**Pressure rise at ignition of an N₂ plasma: the assumption of equal pumping speeds**

**Statement**

N₂ is fed to a chamber at a constant rate Φ, in molecules per unit time. D is the fraction of nitrogen nuclei that leave the chamber as atoms, counted in the exit flow. If N and N₂ are pumped at the same volumetric speed, the steady pressures with plasma on and off obey

p_on/p_off = 1 + D.

If the gas instead leaves by free-molecular flow through thin orifices, followed by a pump whose own speed S_p is the same for both species, then

p_on/p_off = 1 + D − (2 − √2) f D, with f = S_p/(S_p + C₂).

Here C₂ is the conductance of the orifices for N₂. The last term is the correction. It lowers the bound on the ratio, reached at D = 1, from 2 to 2 − (2 − √2) f, which tends to √2 as f → 1.

**Premises**

- The gas is ideal, and its temperature T is the same everywhere, before and after ignition.
- Pressure and exit flow are those of neutral N and N₂.
- Surfaces neither take up nor release nitrogen on balance, and no reaction occurs between the orifices and the pump.
- Densities are uniform in the chamber and in the space before the pump.

**Where the assumption enters**

Conservation of nuclei fixes the exit flows, in particles per unit time:

Φ(N₂) = (1 − D) Φ, Φ(N) = 2DΦ.

Pressure depends on densities, and each density is a flow divided by a pumping speed. With speeds S₂ for N₂ and S₁ for N,

p_on = kT Φ [(1 − D)/S₂ + 2D/S₁], p_off = kT Φ/S₂,

p_on/p_off = 1 − D + 2D S₂/S₁.

Setting S₁ = S₂ at this point gives 1 + D.

**Derivation of the correction**

In a Maxwellian gas of density n and particle mass m, the one-sided flux per unit area is n √(kT/(2πm)). Orifices of total area A therefore have the conductance C = A √(kT/(2πm)). An N atom has half the mass of N₂, so C₁ = √2 C₂.

Let n be the density of one species in the chamber and n′ its density before the pump. Its flow is C(n − n′) = S_p n′. Eliminating n′ gives n = flow × (1/C + 1/S_p), hence

1/S = 1/C + 1/S_p.

The orifices contribute the share f of 1/S₂. For atoms this share is divided by √2, while the pump's share 1 − f is unchanged:

S₂/S₁ = 1 − f + f/√2.

Insertion into the pressure ratio gives the stated result.

**Size in a model nitriding chamber**

The model has 10 assumed round orifices of assumed diameter 20 mm, an assumed pump speed of 1 m³/s and an assumed D = 0.1. The gas is at 300 K, and p_off = 0.05 Pa.

| Quantity | Value |
|---|---|
| C₂ | 0.374 m³/s |
| f | 0.728 |
| p_on/p_off, equal speeds | 1.100 |
| Correction to the ratio | -0.043 |
| p_on/p_off, corrected | 1.057 |
| Pressure rise, equal speeds | 5 mPa |
| Pressure rise, corrected | 2.87 mPa |

The correction removes 42.6 % of the rise predicted for equal speeds. Reading the corrected rise with the formula 1 + D would give D = 0.0574 instead of 0.1. The dissociated fraction follows from

D = (p_on/p_off − 1)/[1 − (2 − √2) f].

The corrected pressure ratio falls steadily as the pump speed S_p rises, from close to the equal-speed value 1 + D towards the limit 1 + (√2 − 1) D for f → 1. The plot shows p_on/p_off against S_p at D = 0.1, with 10 orifices of diameter 20 mm and gas at 300 K. At the vertical line, S_p = C₂, the correction has reached half of its limiting size.

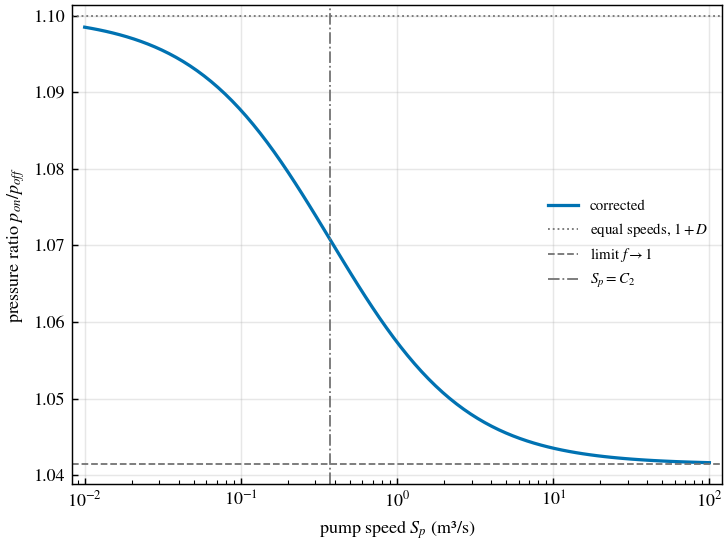

